CAUCHY'S STRESS THEOREM FROM A SHRINKING TETRAHEDRON

A plane cut through a loaded body transmits a force per area, the traction. Infinitely many planes pass through one point, each with its own traction. Momentum balance ties them together: the tractions on three mutually perpendicular planes fix all the others. This guide derives that statement. At each "Predict", cover the lines below it and write down your answer before reading on.

1. PREMISES AND CONVENTIONS

Consider a body at one instant, in its current shape, and a point x in its interior. Boldface is not used: x, y, n, t, b, w, r, e, f, u and v stand for vectors, and the same letters with a component index stand for numbers. A dot between two vectors is the scalar product.

Traction. Let n be a unit vector normal to a surface element at y and pointing out of the part of the body under consideration. The material on the outer side exerts the force t(y,n) dA on that part. The traction t depends on the surface through y and n alone.

Continuity. For each fixed n, t(y,n) is a continuous function of y. Nothing is assumed about how t varies with n.

Momentum balance. Let ρ be the mass density, b the body force per mass and w the acceleration. For every block and every tetrahedron P inside the body,

∫ t dA + ∫ ρb dV = ∫ ρw dV,

where the first integral runs over the surface of P and the others over its volume. With r = ρ(b − w) this becomes

∫ t dA + ∫ r dV = 0.   (1)

Boundedness. There is a number K such that |r| ≤ K near x.

Two estimates follow at once. First, if P has volume V, then

|∫ r dV| ≤ K V.   (2)

Second, take plane faces with a fixed normal m that shrink towards x. The average of t(y,m) over such a face differs from t(x,m) by at most the largest value of |t(y,m) − t(x,m)| on the face. Continuity sends this difference to zero. Hence

average of t(y,m) over the face → t(x,m).   (3)

2. THE TWO SIDES OF ONE PLANE

The first goal is to relate t(x,n) to t(x,−n). Choose unit vectors u and v so that n, u and v are mutually perpendicular. Centre a rectangular block at x, with edges L along u and v and thickness d along n.

Predict: the block has to shrink to x so that the two large faces are all that survives. May d be proportional to L?

Answer: that choice does not settle the matter. The large faces have area L² each, and the four side faces have area Ld each. If d is proportional to L, both areas scale as L², and the estimate below leaves a side contribution that does not shrink. Take instead d = L²/L₀ with a fixed length L₀. The side faces then have area L³/L₀ each, and the volume is L⁴/L₀.

The side faces have the four fixed normals ±u and ±v. For each of them t is continuous in y, hence bounded on a small closed ball around x. Let M be a common bound. Insert the block into (1), use (2), and divide by L²:

|average of t(y,n) + average of t(y,−n)| ≤ 4ML/L₀ + KL²/L₀.

The averages are taken over the two large faces. As L → 0 the right side vanishes, and by (3) the averages tend to t(x,n) and t(x,−n). Therefore

t(x,−n) = −t(x,n).   (4)

The two sides of a cut pull on each other with opposite tractions. Acceleration and body force may both be present; their bounded densities drop out because the volume shrinks faster than the area L².

3. THE TETRAHEDRON

Now relate the traction on an oblique plane to the tractions on three perpendicular planes. Let f₁, f₂, f₃ be mutually perpendicular unit vectors, and let n be a unit vector whose components

ν_k = n·f_k   (k = 1, 2, 3)

are all different from zero. Write s_k = +1 if ν_k is positive and s_k = −1 if it is negative, so that ν_k = s_k|ν_k|.

Place one vertex at x and the other three at

x + s_k ℓ_k f_k, with ℓ_k = h/|ν_k|,

where h is a positive length. For each of these three vertices, the displacement from x has the component s_k ℓ_k ν_k = ℓ_k|ν_k| = h along n. The three vertices thus lie in a plane with normal n at distance h from x. The face they span is the oblique face. Its outward normal is n, and its area is called A.

Each of the other three faces contains x. Number them so that face k is perpendicular to f_k. The tetrahedron lies on the side of face k towards which s_k f_k points.

Predict: what is the outward normal of face k, and what is its area A_k as a fraction of A?

Answer: the outward normal is −s_k f_k. For the area, compute the volume V twice. Face 3 is a right triangle with legs ℓ₁ and ℓ₂, and the height above it is ℓ₃, so

V = (1/3)(ℓ₁ℓ₂/2)ℓ₃ = ℓ₁ℓ₂ℓ₃/6.

With the oblique face as base the height is h, so

V = Ah/3.   (5)

Equating the two gives A = ℓ₁ℓ₂ℓ₃/(2h). For face 1, with area ℓ₂ℓ₃/2,

A₁/A = (ℓ₂ℓ₃/2) · 2h/(ℓ₁ℓ₂ℓ₃) = h/ℓ₁ = |ν₁|.

The same calculation for faces 2 and 3 gives

A_k = |ν_k| A.   (6)

4. BALANCE ON THE TETRAHEDRON

Insert the four faces into (1) and divide by A. With (6),

average of t(y,n) + Σ_k |ν_k| · average of t(y,−s_k f_k) + (1/A)∫ r dV = 0.   (7)

Each average is taken over the face with the stated normal, and the sum runs over k = 1, 2, 3.

Predict: let h → 0 with n and the f_k fixed. Which term disappears, and how fast?

Answer: the volume term. By (2) and (5) its magnitude is at most KV/A = Kh/3, so it vanishes at least in proportion to h. The edges ℓ_k are proportional to h as well, so all four faces shrink to x while their normals stay fixed. Equation (3) applies to each face, and (7) becomes

t(x,n) = −Σ_k |ν_k| t(x,−s_k f_k).

Now use (4). If s_k = +1, then t(x,−s_k f_k) = −t(x,f_k). If s_k = −1, then t(x,−s_k f_k) = t(x,f_k). Both cases read t(x,−s_k f_k) = −s_k t(x,f_k). Since |ν_k|s_k = ν_k,

t(x,n) = Σ_k (n·f_k) t(x,f_k), if all n·f_k ≠ 0.   (8)

The signs of the components have been absorbed. One formula covers all eight octants.

5. NORMALS WITH A ZERO COMPONENT

Fix the coordinate axes e₁, e₂, e₃, mutually perpendicular unit vectors, and write n_j = n·e_j. We want

t(x,n) = Σ_j n_j t(x,e_j)   (9)

for every unit vector n. If no n_j is zero, (9) is (8) with f_k = e_k.

Predict: suppose n₃ = 0. Why does the tetrahedron along the coordinate axes fail, and how can (8) still be used?

Answer: the edge h/|n₃| does not exist, because the oblique plane is parallel to e₃. A limit n₃ → 0 would need continuity of t in n, which is not among the premises. A different set of axes avoids the difficulty.

Choose f₁, f₂, f₃ so that none of them is perpendicular to n, e₁, e₂ or e₃. Such a choice exists. To see this, draw the orientation of the triad at random, uniformly over all rotations. Each f_k is then uniformly distributed over the unit sphere. The directions perpendicular to a given vector form a great circle, which has zero area. There are twelve conditions to avoid, each met with probability zero, so the probability of meeting any of them is zero too.

An explicit case is n = (3, 4, 0)/5 with

f₁ = (2, −1, 2)/3, f₂ = (2, 2, −1)/3, f₃ = (−1, 2, 2)/3.

The products n·f_k are 2/15, 14/15 and 1/3, and every coordinate of every f_k differs from zero.

With such a triad, (8) holds for n and also for each coordinate vector e_j:

t(x,e_j) = Σ_k (e_j·f_k) t(x,f_k).

Multiply by n_j and sum over j:

Σ_j n_j t(x,e_j) = Σ_k (Σ_j n_j e_j·f_k) t(x,f_k) = Σ_k (n·f_k) t(x,f_k) = t(x,n).

The second equality uses n = Σ_j n_j e_j, and the last is (8) for n. This proves (9) for every unit vector n.

6. THE STRESS TENSOR

Define nine numbers at x:

σ_ij = e_i·t(x,e_j).   (10)

The first index names the component of the traction, the second the normal of the plane. Taking the component of (9) along e_i gives Cauchy's stress theorem,

t_i(x,n) = σ_ij n_j,   (11)

with a sum over the repeated index j, a convention used from here on. The numbers σ_ij depend on x but not on n. They are unique, because n = e_j in (11) returns column j of the array.

Predict: how must the array σ_ij change when the axes are rotated?

Answer: let the new axes be e′_i = Q_ij e_j, where Q is an orthogonal matrix. The vectors t and n keep their directions in space, so their components become t′ = Qt and n′ = Qn. Since Q is orthogonal, n = Qᵀn′, and therefore

t′ = Qσn = (QσQᵀ)n′.

This holds for every unit vector n′. The array that belongs to the new axes is thus

σ′ = QσQᵀ, or σ′_ij = Q_ik Q_jl σ_kl.   (12)

This is the transformation law of a second-rank tensor. The derivation used balance of linear momentum and did not need σ_ij = σ_ji.

7. NORMAL AND SHEAR STRESS

Split the traction on a plane into a part along n and a part in the plane. The normal stress is the component along n:

σ_n = n·t = n_i σ_ij n_j.   (13)

It is positive for tension, since a positive σ_n means that the outer material pulls outwards. The remainder,

τ = t − σ_n n,

is the shear traction. It lies in the plane, because n·τ = σ_n − σ_n = 0.

Predict: express |τ|² through t·t and σ_n. What is the coefficient of σ_n²?

Answer: expand the square, with n·n = 1:

|τ|² = t·t − 2σ_n(n·t) + σ_n² = t·t − 2σ_n² + σ_n²,

|τ|² = t·t − σ_n² = t·t − (n_i σ_ij n_j)².   (14)

The coefficient is −1.

8. A SODIUM CHLORIDE CRYSTAL IN A LIQUID UNDER PRESSURE

A rectangular NaCl crystal at 300 K has its faces perpendicular to the cubic axes e₁, e₂, e₃. It is immersed in a liquid at rest at the pressure p = 1 GPa. A liquid at rest exerts the traction −pm on a face with outward normal m. Leave weight aside at first, and take the stress in the crystal to be uniform, so that the face tractions give the columns of σ.

Liquid on all faces. The three columns are −pe₁, −pe₂ and −pe₃, so σ_ij = −pδ_ij, where δ_ij is 1 for i = j and 0 otherwise. Equation (11) gives t = −pn on every internal plane. Then σ_n = −p, and (14) gives |τ|² = p² − p² = 0. No plane carries shear.

An added push. Let two frictionless plates cover the faces perpendicular to e₃ and press on them with the total pressure p + q, where q = 10 MPa is an assumed value. The other faces stay in contact with the liquid. Now

σ₁₁ = σ₂₂ = −p, σ₃₃ = −(p + q), all other σ_ij = 0.

Consider the internal plane with normal n = (1, 2, 2)/3.

Predict: does the shear stress on this plane depend on p, on q, or on both?

Answer: by (11), t = −pn − qn₃e₃, and by (13), σ_n = −p − qn₃². Subtracting σ_n n leaves

τ = −qn₃(e₃ − n₃n).

The pressure p has dropped out. Since |e₃ − n₃n|² = 1 − n₃² and both q and n₃ are positive,

|τ| = qn₃√(1 − n₃²).   (15)

In numbers, the traction components from (11) are

t₁ = -0.33333 GPa, t₂ = -0.66667 GPa, t₃ = -0.67333 GPa.

The normal stress is σ_n = -1.00444 GPa, a compression. Equation (14) needs the two squares

t·t = 1.00893333 GPa² and σ_n² = 1.00890864 GPa².

Their difference is 2.47 × 10⁻⁵ GPa², and its square root is |τ| = 4.97 MPa. Equation (15) gives the same value, 4.97 MPa.

The push adds more shear stress than normal compression on planes with n₃ between 0 and 0.707, and less on planes with larger n₃. The figure shows both contributions, |τ| and qn₃², against n₃ for q = 10 MPa, with the plane n = (1, 2, 2)/3 marked just below the crossing. The shear stress vanishes at n₃ = 0 and n₃ = 1 and is greatest where the curves cross, with the value q/2.

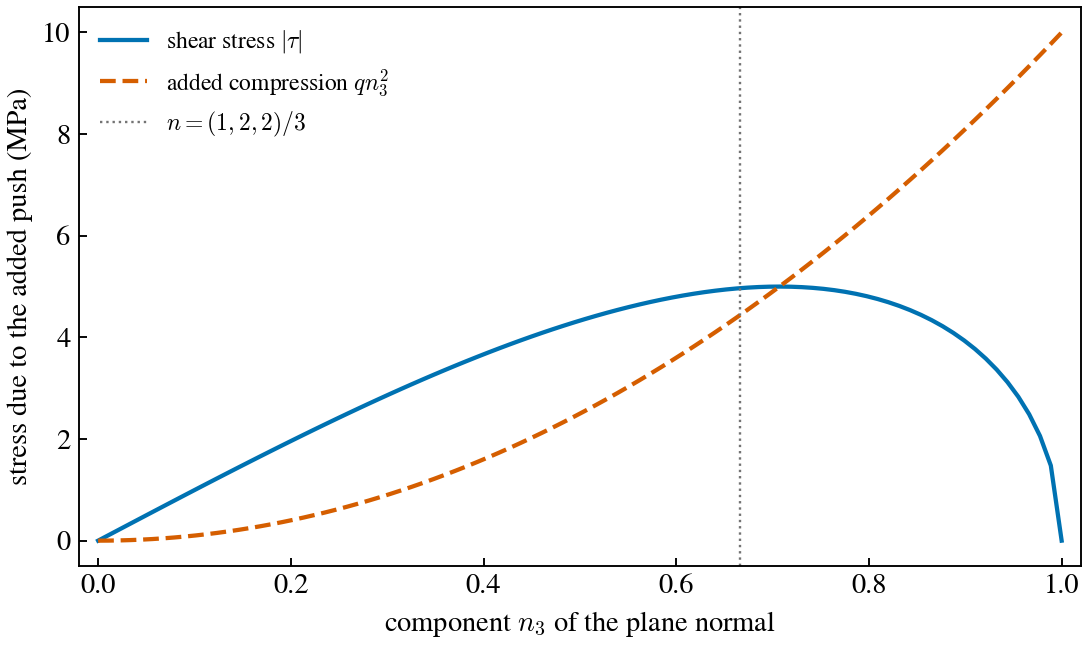

The volume term. Restore the weight of the crystal and consider a tetrahedron at rest with height h = 0.01 mm. With gravitational acceleration g = 9.81 m/s², r has the magnitude ρg. For uniform density, the volume term in (7) then has the magnitude ρgh/3.

The density follows from the lattice. The cubic cell of the rock-salt structure holds four NaCl units. Its edge is a = 5.64 Å (compiled value, Wikipedia), taken as the edge at zero stress. The compiled elastic constants are C₁₁ = 49.5 GPa and C₁₂ = 13.11 GPa (X. Wang et al. 2016). Assume linear elasticity with these constants. For strains ε_ij along the cubic axes,

σ₁₁ = C₁₁ε₁₁ + C₁₂(ε₂₂ + ε₃₃),

and the other two normal stresses follow by exchanging indices. Adding the three equations gives σ_kk = (C₁₁ + 2C₁₂)ε_kk. Use the stresses found without weight, for which σ_kk = −(3p + q). To first order in strain, the ratio of the compressed to the unstressed volume is

J = 1 + ε_kk = 1 − (3p + q)/(C₁₁ + 2C₁₂) = 0.9602.

With the atomic masses 22.990 amu for Na and 35.45 amu for Cl,

ρ = 4(m_Na + m_Cl)/(a³J) = 2250 kg/m³.

The volume term is therefore ρgh/3 = 0.0737 Pa, which is 1.48 × 10⁻⁸ times the shear stress found above. Halving h halves this term and leaves the tractions at x unchanged. In the limit h → 0 the weight drops out of the relation between the four tractions, and t_i = σ_ij n_j remains.